# How a donor level responds to mass and permittivity

A shallow donor binds one electron in a single ellipsoidal conduction valley. The model has assumed parameters of a silicon-like Δ valley: transverse mass $m_t=$ 0.19 $m_e$, longitudinal mass $m_l=$ 0.916 $m_e$ and relative permittivity $\varepsilon=$ 11.4. Here $m_e$ is the free-electron mass.

**Question.** Each change below starts from these values and leaves the other parameters alone. Does the binding energy rise or fall, and by what factor?

- **A.** $\varepsilon$ becomes 11.7, the compiled static dielectric constant of silicon (Ioffe Institute, 300 K).
- **B.** $m_l$ is multiplied by 1.1.
- **C.** $m_t$ is multiplied by 1.1.
- **D.** $m_l$ grows without limit.

## The energy to work with

The premises are a parabolic valley, an isotropic screened Coulomb potential of one positive charge, and no coupling to other valleys. Energy is counted from the valley minimum, and $z$ is the long axis of the valley. Lengths and energies are measured in

$$a_t=\frac{4\pi\varepsilon\varepsilon_0\hbar^2}{m_te^2},\qquad
\mathrm{Ry}_t=\frac{m_te^4}{2(4\pi\varepsilon\varepsilon_0\hbar)^2}.$$

With $g=m_t/m_l$ the Hamiltonian is

$$H=-\partial_x^2-\partial_y^2-g\,\partial_z^2-\frac{2}{r}.$$

The trial function is a flattened 1s function with $0<b\le a$:

$$\psi=\frac{e^{-s}}{\sqrt{\pi a^2b}},\qquad s=\sqrt{\frac{x^2+y^2}{a^2}+\frac{z^2}{b^2}}.$$

**Kinetic energy.** In the scaled coordinates $x/a,\ y/a,\ z/b$ the function is spherical. Its mean squared gradient is 1, so each direction contributes $1/3$. Returning to the original lengths gives $(2/a^2+g/b^2)/3$.

**Potential energy.** Let $t=b/a$, and let $\mu$ be the cosine of the polar angle in the scaled coordinates. Then $r=as\sqrt{1-(1-t^2)\mu^2}$. The mean of $1/s$ is 1, which leaves the angular average

$$f(t)=\int_0^1\frac{d\mu}{\sqrt{1-(1-t^2)\mu^2}}=\frac{\arccos t}{\sqrt{1-t^2}},\qquad \left\langle\frac1r\right\rangle=\frac{f(t)}{a}.$$

Since $\arccos t=\arcsin\sqrt{1-t^2}$, the total is

$$E(a,b)=\frac13\left(\frac{2}{a^2}+\frac{g}{b^2}\right)-\frac{2\arcsin\sqrt{1-b^2/a^2}}{\sqrt{a^2-b^2}},$$

with the limit $b\to a$ taken for a sphere.

**Removing the size.** At fixed shape $t$, write $K=(2+g/t^2)/3$. Then $E=K/a^2-2f/a$, which is lowest at $a=K/f$, where $E=-f^2/K$. The binding energy $E_B$, the negative of the minimum, is therefore

$$E_B=\mathrm{Ry}_t\,\Phi(g),\qquad \Phi(g)=\max_t\frac{3f(t)^2}{2+g/t^2}.$$

Written with the hydrogen Rydberg energy $\mathrm{Ry}=m_ee^4/[2(4\pi\varepsilon_0\hbar)^2]$, the same result shows each parameter separately:

$$E_B=\max_t\;\frac{3\,\mathrm{Ry}\,f(t)^2}{\varepsilon^2\left[\dfrac{2m_e}{m_t}+\dfrac{m_e}{m_l\,t^2}\right]}.$$

**Two end points.** At $g=1$ the Hamiltonian is that of hydrogen, whose ground state belongs to the trial family at $t=1$, so $\Phi=1$. For $g\to0$, the bound $f<\pi/2$ gives $\Phi\le3\pi^2/8$. The choice $t=g^{1/3}$ makes $g/t^2=g^{1/3}$ vanish and $f$ tend to $\pi/2$, so this bound is reached as a limit. The minimum energy thus runs from $-1$ to $-3\pi^2/8$ in units of $\mathrm{Ry}_t$.

## The starting point

| Quantity | Value |
|---|---|
| $g$ | 0.2074 |
| $\mathrm{Ry}_t$ | 19.89 meV |
| best shape $t_0=b/a$ | 0.574 |
| $a$ | 2.38 nm |
| $b$ | 1.36 nm |
| $\Phi(g)$ | 1.566 |
| $E_B$ | 31.15 meV |

One more quantity is needed. The longitudinal share of the kinetic energy is

$$w_l=\frac{g/t_0^2}{2+g/t_0^2},\qquad w_t=1-w_l.$$

Here $w_l=$ 0.239 and $w_t=$ 0.761.

## Prediction by reasoning

**Signs.** In the last formula for $E_B$, a larger $\varepsilon$ lowers the value at every $t$, and a larger mass raises it at every $t$. The maximum moves the same way. So A weakens the binding, while B, C and D strengthen it.

Change C contains a trap. A larger $m_t$ raises $g$, which lowers $\Phi$. But $\mathrm{Ry}_t$ rises as well, and the formula with separate masses shows that the product increases.

**Sizes.** Keep the old shape $t_0$ and let only the overall size of the orbital adjust. If $m_t$ is multiplied by $\lambda_t$ and $m_l$ by $\lambda_l$, the binding energy is multiplied by

$$R_0=\frac{1}{w_t/\lambda_t+w_l/\lambda_l}.$$

The true maximum over $t$ cannot lie below the value at $t_0$. Hence $R_0$ is a lower bound on the factor $R$ obtained with the shape free. Because $t_0$ is a stationary point, the two agree to first order in a small mass change:

$$\frac{\partial\ln E_B}{\partial\ln m_l}=w_l,\qquad \frac{\partial\ln E_B}{\partial\ln m_t}=w_t.$$

This settles the four cases:

- **A:** $\varepsilon$ does not affect the best shape, so the factor is the inverse square of the permittivity ratio, 0.9494.
- **B:** the smaller share $w_l$ controls the response, and $R_0=$ 1.0222.
- **C:** the larger share $w_t$ controls it, and $R_0=$ 1.0743.
- **D:** the longitudinal kinetic energy disappears, and $R_0=1/w_t=$ 1.3146. This change is not small, so $R_0$ serves as a lower bound.

## Check by calculation

Now the shape is optimised again for each new parameter set. The factors are

$$R_B=\frac{\Phi(g/\lambda)}{\Phi(g)},\qquad R_C=\frac{\lambda\,\Phi(\lambda g)}{\Phi(g)},\qquad R_D=\frac{3\pi^2/8}{\Phi(g)},$$

with $\lambda=$ 1.1.

| Change | Fixed shape, $R_0$ | Free shape, $R$ | New $E_B$ (meV) |
|---|---|---|---|
| A: $\varepsilon$ to 11.7 | 0.9494 | 0.9494 | 29.58 |
| B: $m_l$ times 1.1 | 1.0222 | 1.0228 | 31.86 |
| C: $m_t$ times 1.1 | 1.0743 | 1.0749 | 33.49 |
| D: $m_l\to\infty$ | 1.3146 | 2.3632 | 73.62 |

All four signs agree with the reasoning. The same relative increase of mass has more effect in the transverse direction than in the longitudinal one. In case C, $\Phi$ alone changes by the factor 0.9772, and the factor 1.1 from $\mathrm{Ry}_t$ outweighs it.

Case D separates into two gains:

$$R_D=\frac{1}{w_t}\left[\frac{\pi/2}{f(t_0)}\right]^2.$$

The first factor, 1.3146, is the kinetic gain at fixed shape. The second, 1.7976, comes from flattening the orbital to $b\to0$, which brings the electron closer to the donor on average. The fixed-shape estimate omits this second factor.

The factor $\lambda_l$, which multiplies the starting value $m_l=$ 0.916 $m_e$, is varied in the plot, while $m_t=$ 0.19 $m_e$ and $\varepsilon=$ 11.4 are held fixed; the curves show the resulting factor in $E_B$ with the shape free and with it fixed. They nearly coincide for small changes and then separate. The fixed-shape curve levels off towards 1.31, while the free-shape curve keeps climbing towards its much higher limit of 2.36.

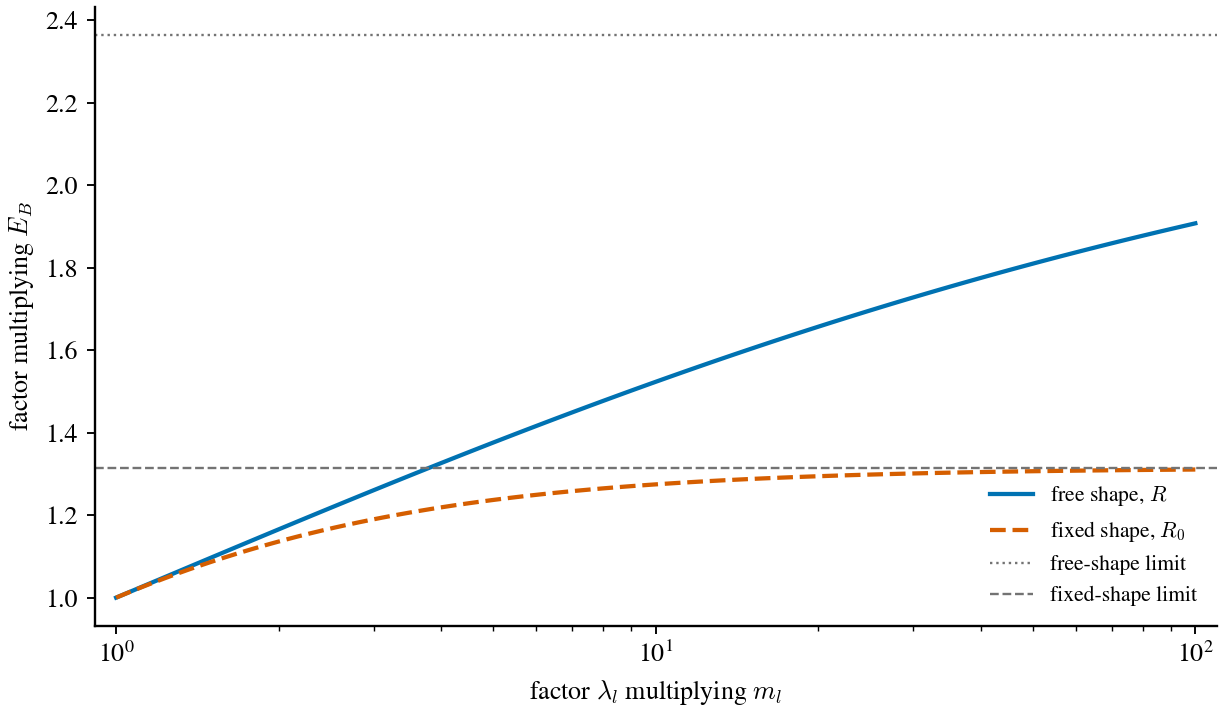

If both masses are multiplied by the same $\lambda$, then $g$ and the best shape stay the same, and $E_B$ is multiplied by $\lambda$. The fixed-shape formula gives the same factor because $w_t+w_l=1$.

These numbers describe the variational energy of the model under the stated premises. To predict a small mass change, multiply the relative change of each mass by its share of the kinetic energy and add the two.